# Why like-charged plates need ions that avoid each other sideways

Two parallel plates carry equal negative charge, with only positive counterions in the water between them. Multivalent ions can make such plates attract. They could do it by choosing favourable heights in the gap, or by keeping apart laterally. A bound on the ion–ion repulsion separates the two.

## A floor for laterally independent ions

Let each plate carry $\sigma$ elementary charges per area, and let $d$ be the gap open to the centres of point ions of valence $q$. The permittivity is uniform, with Bjerrum length $l_B$. Widen the gap while every ion keeps its fractional height. The pressure then has three parts:

- a constant pull $P_0=2\pi l_B\sigma^2kT$, because each plate faces a net opposite charge;
- an entropic push $P_0\,(2\mu/d)$, with $\mu=1/(2\pi q l_B\sigma)$, because each ion gains room;
- a push $P_0\,p$, because ions at different heights move apart.

Therefore

$$
\frac{P}{P_0}=p-\left(1-\frac{2\mu}{d}\right),\qquad p\ge 0,
$$

and the plates attract exactly when $p$ is smaller than the bracket.

Now suppose that lateral positions are independent. Each ion sees the others as uniform sheets, whose field does not weaken with distance. The contribution of a pair to $p$ is then proportional to its height difference $|h|$, divided by $d$. One case fixes the constant: smear half the ions over each plate. Both plates become neutral, the electrostatic pressure vanishes, and $p=1$. Since $\langle|h|\rangle=d/2$ in that case,

$$
p=\frac{2\langle|h|\rangle}{d}.
$$

How small can this be? Let $F(z)$ be the fraction of ions below height $z$. A plane at $z$ separates two independent ions with probability $2F(1-F)$, so

$$
\langle|h|\rangle=2\int_0^d F(1-F)\,dz .
$$

Take any profile that is symmetric about the midplane and nowhere falls on the way from the midplane to a plate. In the lower half, $F$ is concave and rises from 0 to $\tfrac12$, so $z/d\le F\le\tfrac12$. There $F(1-F)\ge (z/d)(1-z/d)$, and symmetry gives the same inequality in the upper half. Integration yields $\langle|h|\rangle\ge d/3$, hence

$$
\boxed{\,p\ge\tfrac23\,}
$$

with equality for a flat profile. The floor contains neither valence, nor charge, nor gap. For profiles of this class, a pair repulsion below two thirds of the pull is evidence of lateral correlation.

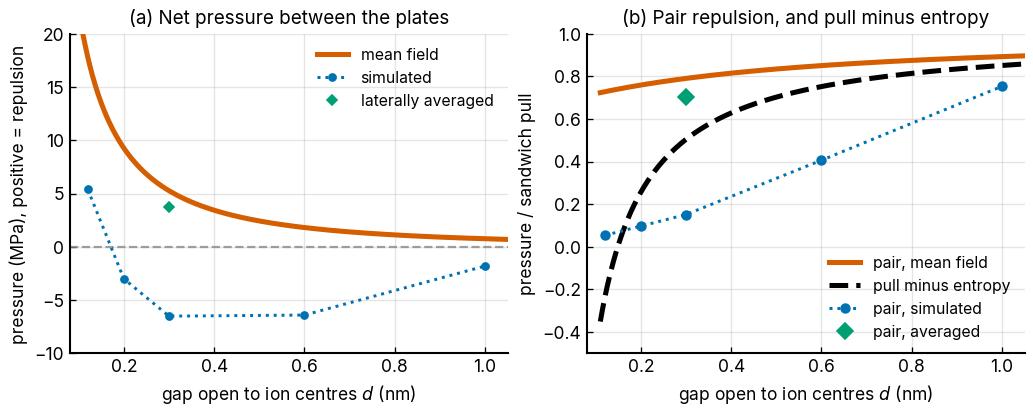

## The test

The example is a strongly charged titania surface (16 µC/cm²) with trivalent counterions in water, for which $\mu=0.074$ nm and $P_0=18.4$ MPa. Panel (b) shows $p$ from mean-field theory and from simulations of the point ions. The dashed curve is the bracket, so a symbol below it means attraction.

Lay a ruler across panel (b) at $p=\tfrac23$ and sort the blue points. Only one of them clears the floor.

The gap of 0.30 nm allows a direct check. The green diamond keeps the simulated heights but averages the pair repulsion as if lateral positions were independent. It is a diagnostic, not another equilibrium. Half its reading is $\langle|h|\rangle/d$, and this comes out only slightly above the one third of a flat profile. The ions are already spread almost as favourably as the floor permits, yet the diamond lies above the dashed curve. Multiply that vertical distance by $P_0$ and you recover the repulsion marked by the diamond in panel (a).

The descent at this gap can be divided into two steps. From the orange curve to the diamond, only the height distribution changes, and $p$ falls by less than 0.1. From the diamond to the blue point, the heights are fixed and lateral avoidance enters: $p$ falls by about 0.55. A fall of about 0.2 in this second step would have been enough to reach the dashed curve. Sideways avoidance therefore changes the sign, with nearly a threefold margin.

At 0.60 nm the dashed curve has risen above $\tfrac23$, so the floor alone no longer forbids attraction. Independent ions held in a flat profile would attract with

$$
\left(1-\frac{2(0.0743)}{0.60}-\frac23\right)(18.4\ \text{MPa})\approx1.6\ \text{MPa}.
$$

The simulated attraction in panel (a) is about four times this limit. At 1.00 nm even the simulated $p$ could come from independent ions, if they were held at $\langle|h|\rangle\approx0.38\,d$.

Left to themselves, however, independent ions do not keep such heights. They crowd towards the plates until $p$ reaches the orange curve, which stays above the dashed one at every gap. The midplane shows why. By symmetry each half of the system is neutral, and neutral halves made of uniform sheets exert no force on each other. Only the thermal pressure of the ions at the midplane remains, and that is a repulsion. Attraction in equilibrium therefore needs lateral correlation at wide gaps too, where it may also act by keeping the heights favourable.

## Where even perfect avoidance fails

Follow the dashed curve left to its zero, at $d=2\mu$. At smaller gaps the bracket is negative, while $p$ cannot be. No arrangement of the ions can then produce attraction. The leftmost blue point shows this limit at work: its pair repulsion is almost gone, but the plates still repel, because entropy alone outweighs the pull.

Entropy thus forbids attraction below $2\mu$. From there to $6\mu$, where the dashed curve reaches $\tfrac23$, no profile of this class can give attraction without lateral correlation. Beyond $6\mu$ some profiles could, but independent ions do not settle into them. These statements concern point ions without added salt; hydration forces and ion images in the plates could shift the pressures of a real titania contact.